# Logarithmic penetration of a graded boron etch stop

A silicon wafer is thinned from its back in a tetramethylammonium hydroxide solution. The etch front enters an epitaxial transition in which the boron concentration rises with depth. The aim is to find the depth $x(t)$ of the front, and the extra silicon lost when the etch time is doubled. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

The depth $x$ is measured from the entrance of the transition, positive in the direction in which the front moves. The clock starts when the front is at the entrance, so $x(0)=0$. Four premises define the model.

1. **Planar motion.** The front is a continuous surface that moves along $x$. Its speed depends on the boron concentration at the front alone; temperature and solution composition are constant.
2. **Exponential grade.** For $0\le x\le w$ the concentration is
$$C(x)=C_1\,e^{x/L},$$
where $C_1$ is the concentration at $x=0$ and $L$ is the depth over which $C$ grows by a factor $e$. The grade ends at $x=w$, where the concentration is $C_p$.
3. **Power law.** For $C_1\le C\le C_p$ the etch rate is
$$R(C)=R_1\left(\frac{C}{C_1}\right)^{-4},$$
where $R_1>0$ is the rate at $x=0$.
4. **Definition of rate.** The etch rate is the speed of the front, $dx/dt=R$.

The length $L$ is thus a property of the boron profile. It is neither the total thickness $w$ of the transition nor the depth over which the etch rate falls.

## 2. From concentration to local etch rate

**Predict.** The front moves deeper by one length $L$, so the concentration grows by a factor $e$. By what factor does the etch rate change?

Insert the grade into the power law. The concentration $C_1$ cancels:

$$R(x)=R_1\left(\frac{C_1e^{x/L}}{C_1}\right)^{-4}=R_1\,e^{-4x/L}.$$

Over one length $L$ the rate is multiplied by $e^{-4}$, which means that it is divided by 54.6. The exponent 4 compresses the length scale. Define

$$\ell=\frac{L}{4},\qquad R(x)=R_1e^{-x/\ell}.$$

The rate falls by a factor $e$ over each length $\ell$, a quarter of the length over which the concentration rises by that factor.

## 3. The equation of motion

Premise 4 now gives a differential equation with its starting value:

$$\frac{dx}{dt}=R_1e^{-x/\ell},\qquad x(0)=0.$$

The unknown $x$ stands in the exponent on the right.

**Predict.** By what function of $x$ should both sides be multiplied so that the right side becomes constant?

Multiply by $e^{x/\ell}$, which is never zero:

$$e^{x/\ell}\,\frac{dx}{dt}=R_1.$$

By the chain rule the left side is a total time derivative, because

$$\frac{d}{dt}\left(\ell e^{x/\ell}\right)=\ell\cdot\frac{1}{\ell}\,e^{x/\ell}\,\frac{dx}{dt}=e^{x/\ell}\,\frac{dx}{dt}.$$

Hence

$$\frac{d}{dt}\left(\ell e^{x/\ell}\right)=R_1.$$

The depth itself does not grow linearly in time, but the quantity $\ell e^{x/\ell}$ does.

## 4. Solving for the depth

Integrate from time 0 to time $t$. At the lower limit $x=0$, so $\ell e^{0}=\ell$:

$$\ell e^{x(t)/\ell}-\ell=R_1t.$$

Divide by $\ell$ and move the 1 to the right:

$$e^{x(t)/\ell}=1+\frac{R_1t}{\ell}.$$

The right side is positive for $t\ge 0$, so the logarithm may be taken:

$$\boxed{x(t)=\frac{L}{4}\ln\left(1+\frac{4R_1t}{L}\right)}$$

It is useful to name the time

$$t_0=\frac{\ell}{R_1}=\frac{L}{4R_1},$$

which turns the result into $x=\ell\ln(1+t/t_0)$.

**Predict.** What must be checked to confirm that this function solves the problem?

There are two checks. At $t=0$ the logarithm is $\ln 1=0$, as required. Differentiation gives

$$\frac{dx}{dt}=\frac{\ell}{t_0}\,\frac{1}{1+t/t_0}=\frac{R_1}{1+t/t_0},$$

and since $e^{-x/\ell}=1/(1+t/t_0)$, this equals $R_1e^{-x/\ell}$. Both conditions hold. The steps above also show that any solution must have this form, so the solution is unique.

## 5. How long the formula applies

The front must still be inside the grade. Its local concentration follows from $e^{x/L}=(e^{x/\ell})^{1/4}$:

$$C(x(t))=C_1\left(1+\frac{t}{t_0}\right)^{1/4}.$$

**Predict.** The grade ends at $C_p$. When does the front arrive there?

Set the left side equal to $C_p$, raise to the fourth power and solve for the time:

$$t_p=t_0\left[\left(\frac{C_p}{C_1}\right)^4-1\right].$$

The corresponding depth is $w=L\ln(C_p/C_1)$. The logarithmic law therefore holds for $0\le t\le t_p$. In a comparison of times $t$ and $2t$, the longer time must satisfy $2t\le t_p$.

## 6. Early and late behaviour

**Predict.** Just after the front enters the grade, should the depth depend on $L$?

For $t\ll t_0$, use $\ln(1+u)\approx u$ with $u=t/t_0$:

$$x\approx \ell\,\frac{t}{t_0}=R_1t.$$

The length $L$ has dropped out: the front has not yet moved far enough to meet a changed concentration.

For $t\gg t_0$, factor $t/t_0$ out of the logarithm:

$$x=\ell\ln\frac{t}{t_0}+\ell\ln\left(1+\frac{t_0}{t}\right).$$

The second term lies between 0 and $\ell t_0/t$, because $0<\ln(1+u)<u$ for $u>0$. It tends to zero as $t/t_0$ grows, which leaves the logarithm of time.

## 7. The cost of doubling the etch time

Let $\Delta(t)=x(2t)-x(t)$ be the additional thickness removed when the etch lasts $2t$ instead of $t$. Subtracting the two depths gives

$$\Delta(t)=\ell\ln\frac{1+2t/t_0}{1+t/t_0}.$$

**Predict.** Does $\Delta$ approach its late-time value from above or from below?

To see the answer, take out a factor 2. With $s=t/t_0$,

$$\frac{1+2s}{1+s}=2\cdot\frac{1+2s}{2+2s}=\frac{2}{1+\dfrac{1}{1+2s}}.$$

The last step uses $(2+2s)/(1+2s)=1+1/(1+2s)$. Therefore

$$\Delta(t)=\ell\left[\ln 2-\ln\left(1+\frac{1}{1+2s}\right)\right].$$

The subtracted logarithm is positive, and it is smaller than $1/(1+2s)$. This gives a bound on each side:

$$\ell\ln 2-\frac{\ell}{1+2t/t_0}<\Delta(t)<\ell\ln 2.$$

The approach is from below. For $t\gg t_0$,

$$\boxed{\Delta(t)\to\frac{L}{4}\ln 2}$$

The rate $R_1$ is absent from this limit. A different $R_1$ changes $t_0$, and with it the time at which the limit is approached, but not the limiting cost of a doubling.

## 8. What happens to an uneven starting thickness

The same solution shows how the grade levels the front. Take two places on the wafer. At the second, an extra thickness $\delta$ of silicon lies above the transition. Two further premises are needed: this extra silicon etches at the constant rate $R_1$, and each place follows the planar law independently of the other.

The front at the second place enters the grade later by $\delta/R_1$. Let $t$ run from the entry at the first place, and consider $t\ge\delta/R_1$, when both fronts are in the grade.

**Predict.** Will the difference in depth remain $\delta$, or shrink?

From Section 4, the two depths obey

$$e^{x_1/\ell}=1+\frac{t}{t_0},\qquad e^{x_2/\ell}=1+\frac{t-\delta/R_1}{t_0}=1+\frac{t}{t_0}-\frac{\delta}{\ell},$$

where $R_1t_0=\ell$ was used. Divide the first by the second and take the logarithm:

$$x_1-x_2=-\ell\ln\left(1-\frac{\delta/\ell}{1+t/t_0}\right).$$

The fraction inside the logarithm decreases with time, so the difference shrinks. Once that fraction is much smaller than 1, $-\ln(1-u)\approx u$ gives

$$x_1-x_2\approx\frac{\delta}{1+t/t_0}.$$

This is the original difference multiplied by the ratio of the current rate at the first place to $R_1$. The place that is ahead moves more slowly, and the other catches up.

## 9. Numerical illustration

Consider a model transition with $L$ = 20 nm in tetramethylammonium hydroxide. The following parameters are assumed:

- entrance rate $R_1$ = 5 nm/s;
- entrance concentration $C_1$ = 3 × 10¹⁹ cm⁻³;
- final concentration $C_p$ = 2 × 10²⁰ cm⁻³;
- extra starting thickness at the second place $\delta$ = 500 nm.

The planned time in the grade is $t$ = 600 s, and the question is what happens if it is doubled.

**Scales.** The rate falls by a factor $e$ over $\ell$ = 5 nm, and the characteristic time is $t_0$ = 1 s. The grade ends at $w$ = 37.9 nm, which the front reaches after $t_p$ = 1970 s. Even the doubled time is shorter than this, so the formula applies throughout.

**Predict.** Estimate the additional depth from $\ell\ln 2$ before looking at the table.

| Time in grade (s) | Depth (nm) | Rate (nm/s) | Boron at front (cm⁻³) |
|---:|---:|---:|---:|
| 300 | 28.54 | 0.0166 | 1.25 × 10²⁰ |
| 600 | 31.99 | 0.00832 | 1.49 × 10²⁰ |
| 1200 | 35.45 | 0.00416 | 1.77 × 10²⁰ |

Doubling the planned time removes a further 3.462 nm. The late-time limit $\ell\ln 2$ is 3.466 nm, slightly larger, as the bound in Section 7 requires. In silicon with the uniform concentration $C_1$, the same additional time would remove 3000 nm.

When does the depth begin to follow the logarithm of time? The plot compares the full $x(t)$ with its late-time form $\ell\ln(t/t_0)$ on a logarithmic time axis, for $L$ = 20 nm and $R_1$ = 5 nm/s. The curves are clearly apart at $t_0$ = 1 s, then merge into a straight line on which every doubling of the time adds the same depth.

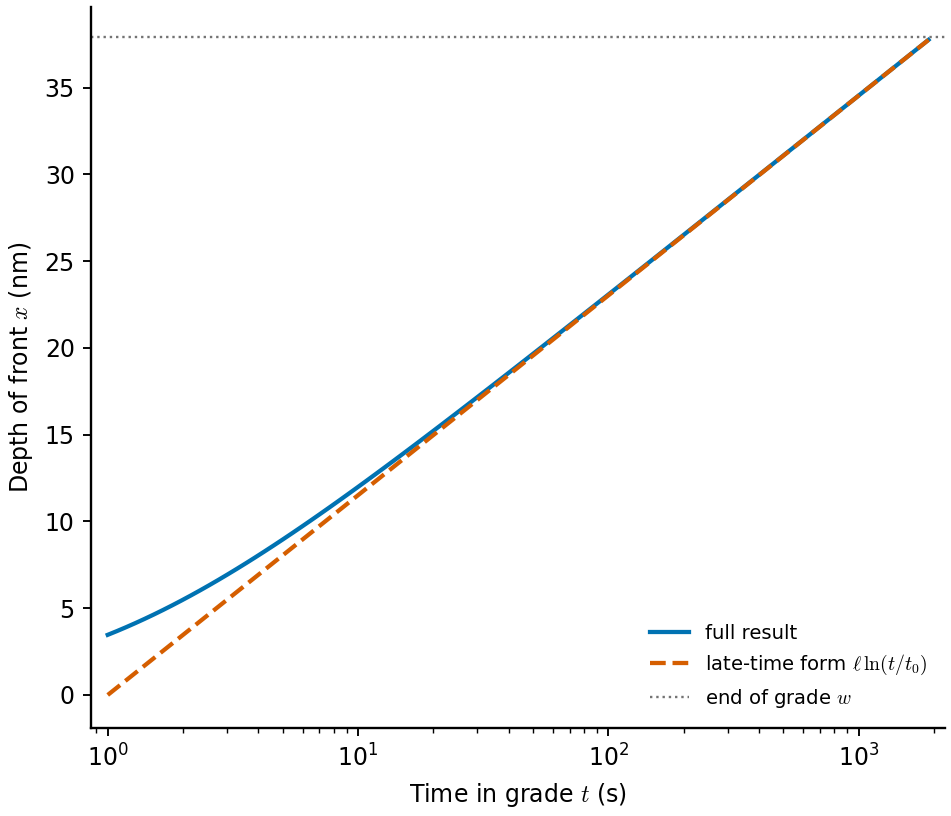

**Levelling.** The second place enters the grade 100 s after the first. At the planned time, the initial difference of 500 nm has shrunk to 0.910 nm.

For these assumed parameters, doubling the time in the grade therefore costs 3.46 nm of extra silicon.